# Rose exponent of photoconductivity for an exponential trap distribution

A film is illuminated uniformly and generates $G$ electron–hole pairs per volume and time. If its localized states thin out exponentially from the band edges into the gap, with characteristic temperature $T_c$ above the film temperature $T$, the steady carrier densities follow

$$
n\propto G^{\gamma},\qquad \gamma=\frac{T_c}{T+T_c},\qquad \tfrac12<\gamma<1 .
$$

The exponent $\gamma$ is the Rose exponent. It is derived below for a model amorphous chalcogenide film, first by solving for the charge in the tails, then by a scaling argument that evaluates no integral.

## Model and conventions

Let $E_c$ and $E_v$ be the band edges and $E_g=E_c-E_v$. Depths are positive into the gap: $x=E_c-E$ for the conduction-band tail and $y=E-E_v$ for the valence-band tail. The densities of states per volume and energy are

$$
N_C(x)=N_1e^{-x/kT_c},\qquad N_V(y)=N_2e^{-y/kT_c}. \tag{1}
$$

A conduction-tail state is neutral when empty and negative when filled. A valence-tail state is neutral when filled and positive when empty. Write $f(x)$ for the electron occupancy of the conduction tail and $h(y)$ for the hole occupancy of the valence tail.

An empty state captures electrons at the rate $c_nn$, and a filled state captures holes at the rate $c_pp$, where $n$ and $p$ are the free-carrier densities. Detailed balance with nondegenerate bands of effective densities $N_c$ and $N_v$, with degeneracy factors set to one, fixes the emission rates

$$
e_n(x)=c_nN_ce^{-x/kT},\qquad e_p(y)=c_pN_ve^{-y/kT}. \tag{2}
$$

Each tail emits thermally to its own band; emission to the opposite band is omitted. In the steady state each level gains and loses carriers at equal rates:

$$
\begin{aligned}
c_nn\,(1-f)&=\left[e_n(x)+c_pp\right]f,\\
c_pp\,(1-h)&=\left[e_p(y)+c_nn\right]h .
\end{aligned} \tag{3}
$$

The trapped charge densities are

$$
n_t=\int N_C f\,dx,\qquad p_r=\int N_V h\,dy . \tag{4}
$$

The integrals run over the whole real line, which extends each exponential beyond the gap. The symbol $p_r$ denotes the holes held in the localized states. With the free carriers left out of the charge balance, neutrality reads

$$
n_t=p_r . \tag{5}
$$

Free electrons disappear by net capture into the conduction tail and by capture into empty valence-tail states. The first line of (3) shows that net capture into a conduction-tail level, $c_nn(1-f)-e_nf$, equals $c_pp f$. Conservation of free electrons therefore gives

$$
G=c_pp\,n_t+c_nn\,p_r . \tag{6}
$$

Throughout, $\alpha=T/T_c$ with $0<\alpha<1$.

## First derivation: solving the charge balance

**Occupancies.** Define the combined capture rate $S=c_nn+c_pp$ and the fraction $f_0=c_nn/S$. Solving (3) gives

$$
f(x)=\frac{f_0S}{S+e_n(x)},\qquad h(y)=\frac{(1-f_0)S}{S+e_p(y)} . \tag{7}
$$

At large depth, $f$ tends to $f_0$. It has half this value at the depth $x_d$ where $e_n(x_d)=S$, so that

$$
x_d=kT\ln\frac{1}{s},\qquad s=\frac{S}{c_nN_c}. \tag{8}
$$

Call a state deeper than $x_d$ a recombination centre, since emission there is slower than the combined capture of the two carriers. Call a shallower state a trap. The electron quasi-Fermi level $F_n$ is defined by $n=N_ce^{-(E_c-F_n)/kT}$. Since $n=f_0N_cs$,

$$
x_d=E_c-F_n+kT\ln f_0 . \tag{9}
$$

If $f_0$ stays fixed, as neutrality will show, the boundary between traps and centres moves with $F_n$. A rise of $F_n$ then turns traps into centres. The density of conduction-tail centres is

$$
\int_{x_d}^{\infty}N_1e^{-x/kT_c}dx=N_1kT_c\,s^{\alpha}. \tag{10}
$$

**Trapped charge.** In the integral for $n_t$, substitute $u=e_n(x)/S=e^{-x/kT}/s$. Then $dx=-kT\,du/u$ and $e^{-x/kT_c}=(su)^\alpha$, which gives

$$
n_t=f_0N_1kT\,s^\alpha\int_0^\infty\frac{u^{\alpha-1}}{1+u}\,du .
$$

Euler's integral has the value $\pi/\sin\pi\alpha$ for $0<\alpha<1$. Its convergence at large $u$ uses $T<T_c$. Hence

$$
n_t=f_0A_Cs^\alpha,\qquad A_C=\frac{\pi N_1kT}{\sin\pi\alpha}. \tag{11}
$$

For the valence tail the corresponding ratio is $S/(c_pN_v)=\kappa s$, with $\kappa=c_nN_c/(c_pN_v)$. The same substitution yields

$$
p_r=(1-f_0)A_Vs^\alpha,\qquad A_V=\frac{\pi N_2kT}{\sin\pi\alpha}\,\kappa^\alpha . \tag{12}
$$

**Neutrality.** Setting (11) equal to (12) cancels $s^\alpha$ and leaves

$$
f_0=\frac{A_V}{A_C+A_V}. \tag{13}
$$

The fraction $f_0$ is independent of illumination. Thus $n$, $p$ and $S$ are proportional to one another, and the localized holes obey

$$
p_r=A s^\alpha=A\left(\frac{n}{f_0N_c}\right)^{T/T_c},\qquad A=\frac{A_CA_V}{A_C+A_V}. \tag{14}
$$

**Recombination.** Because $n_t=p_r$, equation (6) becomes

$$
G=(c_nn+c_pp)\,p_r=S\,p_r=c_nN_cA\,s^{1+\alpha}. \tag{15}
$$

Solving for $s$ and using $n=f_0N_cs$,

$$
n=f_0N_c\left(\frac{G}{c_nN_cA}\right)^{1/(1+\alpha)} . \tag{16}
$$

The exponent is

$$
\gamma=\frac{1}{1+T/T_c}=\frac{T_c}{T+T_c}. \tag{17}
$$

Since $0<T/T_c<1$, it lies between $1/2$ and $1$. The photoconductivity is $\sigma=q(\mu_nn+\mu_pp)$, with elementary charge $q$ and mobilities $\mu_n$ and $\mu_p$. For mobilities independent of $G$, it has the same exponent, because $p/n$ is constant.

The electron lifetime $\tau=n/G$ follows from $S=c_nn/f_0$ and (15):

$$
\tau=\frac{f_0}{c_np_r}\propto G^{\gamma-1}. \tag{18}
$$

It falls with illumination because $p_r$ grows. This fall makes the photoconductivity sublinear.

## Second derivation: shifting the energy scale

This derivation starts from the balance equations (3)–(6). It uses neither the solved occupancies nor the integrals of the first derivation.

**A map between steady states.** Suppose $n,p,f(x),h(y)$ form a steady state with generation rate $G$. For any $\lambda>0$, define

$$
\tilde n=\lambda n,\qquad \tilde p=\lambda p,\qquad
\tilde f(x)=f(x+\delta),\qquad \tilde h(y)=h(y+\delta),
$$

with $\delta=kT\ln\lambda$. The emission rates (2) satisfy

$$
e_n(x)=\lambda e_n(x+\delta),\qquad e_p(y)=\lambda e_p(y+\delta).
$$

Insert the new quantities into the first balance equation at depth $x$. Its left side is $\lambda c_nn[1-f(x+\delta)]$. Its right side is $\lambda[e_n(x+\delta)+c_pp]f(x+\delta)$. They are equal because the original balance holds at $x+\delta$. The valence-tail equation is preserved in the same way.

The new trapped-electron density follows from the change of variable $x'=x+\delta$:

$$
\begin{aligned}
\tilde n_t&=\int N_1e^{-x/kT_c}f(x+\delta)\,dx\\
&=e^{\delta/kT_c}\int N_1e^{-x'/kT_c}f(x')\,dx'
=\lambda^\alpha n_t .
\end{aligned} \tag{19}
$$

Likewise $\tilde p_r=\lambda^\alpha p_r$. Neutrality is preserved, since both sides acquire the same factor. In (6), each term is a free-carrier density times a trapped density, so

$$
\tilde G=\lambda^{1+\alpha}G . \tag{20}
$$

The map carries one steady state into another. To identify the new state with the one reached by changing the light intensity, it remains to show that each $n>0$ belongs to one steady state.

**One steady state for each electron density.** Hold $n$ fixed. The balances (3) can be written as

$$
\frac{1-f}{f}=\frac{e_n+c_pp}{c_nn},\qquad
\frac{1-h}{h}=\frac{e_p+c_nn}{c_pp}. \tag{21}
$$

As $p$ rises, $f$ falls and $h$ rises at every depth. Hence $n_t$ falls strictly and $p_r$ rises strictly.

Both densities are finite. At large positive depth the occupancies are below one and the tail densities decay. Toward $x\to-\infty$, (21) gives $f<c_nn/e_n$. The integrand of $n_t$ is then bounded by a constant times $\exp[x(1/kT-1/kT_c)]$, which is integrable for $T<T_c$. The valence tail has the corresponding bound.

These bounds also give continuity in $p$ by dominated convergence. As $p\to0$, $h$ and therefore $p_r$ tend to zero, while $n_t$ remains positive. As $p\to\infty$, $f$ and therefore $n_t$ tend to zero, while $p_r$ remains positive. The difference $n_t-p_r$ thus changes sign, and its strict monotonicity gives one root $p(n)$. That root fixes $f$, $h$ and, through (6), $G$.

**The exponent.** Choose a reference state $(n_*,G_*)$. The state with electron density $n=\lambda n_*$ is its image under the map. Equation (20) therefore gives

$$
\frac{G}{G_*}=\left(\frac{n}{n_*}\right)^{1+T/T_c},
\qquad
\frac{n}{n_*}=\left(\frac{G}{G_*}\right)^{T_c/(T+T_c)}. \tag{22}
$$

Equation (19) and neutrality also give $p_r\propto n^{T/T_c}$.

## A numerical model film

Take $T=$ 300 K and assumed parameters: $T_c=$ 500 K, $E_g=$ 2.0 eV, $N_c=N_v=$ 10¹⁹ cm⁻³, $N_1=$ 10²⁰ eV⁻¹ cm⁻³, $N_2=$ 2 × 10²⁰ eV⁻¹ cm⁻³, $c_n=$ 10⁻⁹ cm³ s⁻¹ and $c_p=$ 2 × 10⁻⁹ cm³ s⁻¹. The results belong to this model film.

The exponents are $\alpha=$ 0.600 and $\gamma=$ 0.625, and neutrality sets $f_0=$ 0.569. Equations (8), (14), (16) and (18) then give:

| $G$ (cm⁻³ s⁻¹) | $n$ (cm⁻³) | $p_r$ (cm⁻³) | $x_d$ (eV) | $\tau$ (s) |
|---|---|---|---|---|
| 10¹⁶ | 6.70 × 10¹⁰ | 8.49 × 10¹³ | 0.472 | 6.70 × 10⁻⁶ |
| 10¹⁸ | 1.19 × 10¹² | 4.78 × 10¹⁴ | 0.398 | 1.19 × 10⁻⁶ |
| 10²⁰ | 2.12 × 10¹³ | 2.69 × 10¹⁵ | 0.323 | 2.12 × 10⁻⁷ |

From the first row to the last, $G$ grows by a factor of 10000 and $n$ by a factor of 316.

Where in the conduction tail does the trapped charge grow as the light becomes stronger? The plot shows the trapped electrons per volume and energy, $N_Cf$, against depth for the three generation rates of the table, with $T=$ 300 K, $T_c=$ 500 K and the other film parameters held fixed; vertical lines mark $x_d$. Each curve peaks close to its own $x_d$, which moves toward the band edge as $G$ rises, while deep in the gap the curves merge because the occupancy there is already $f_0$.

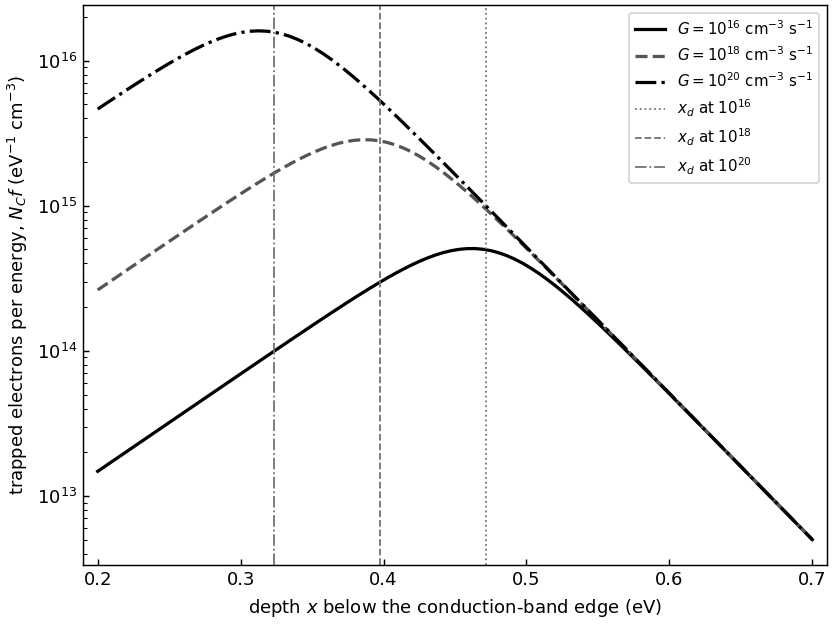

The omitted terms can be restored at these same densities. Restrict both tails to $0\le x,y\le E_g$, include emission to both bands, and add the free carriers to the charge balance. Relative to $p_r$, the magnitude of the remaining net charge is 3.7 × 10⁻⁴ in the first row and 0.0037 in the last. The recombination rate, with thermal generation subtracted, differs from $G$ by the relative amounts 4.4 × 10⁻⁴ and 0.0044. All four magnitudes are below one percent.

## What each route assumes

**Common premises.** Both derivations assume:

- uniform steady illumination, with no net carrier transport into or out of a volume element;
- nondegenerate bands and energy-independent capture coefficients;
- exponential tails with the same $T_c$ at both band edges, and $T<T_c$;
- recombination through the tail states, with direct band-to-band recombination omitted;
- trapped charge that dominates the free charge in the neutrality condition;
- illumination strong enough that thermal generation and emission to the opposite band can be omitted;
- tail integrals extended over the whole real line.

The neglect of free charge and the extension of the tail integrals each limit $s$ from above. From (14), the free-electron share is

$$
\frac{n}{p_r}=\frac{f_0N_c}{A}\,s^{1-\alpha}.
$$

The extension of the conduction tail to $x<0$ adds the range $u>1/s$ to Euler's integral. This addition is smaller than

$$
\int_{1/s}^{\infty}u^{\alpha-2}\,du=\frac{s^{1-\alpha}}{1-\alpha}.
$$

Both expressions increase with $s$, since $\alpha<1$. Thermal generation limits $s$ from below: its omission requires $np\gg N_cN_ve^{-E_g/kT}$, and $np$ is proportional to $s^2$.

**First derivation.** The explicit solution uses the same pair $c_n,c_p$ for both tails. This makes one combined rate $S$ appear in both occupancies and lets neutrality determine $f_0$ in closed form. In return, the route gives the prefactor in (16), the boundary between traps and centres, and the lifetime.

**Second derivation.** The scaling route needs the energy shift to multiply all emission rates by one factor and both trapped charges by another. It also needs one steady state for each $n$, which the monotonicity argument supplies. It does not require the two tails to share capture coefficients: with a separate constant pair for each tail, the map and the monotonicity argument still apply term by term. The route gives the exponent but leaves the prefactor undetermined.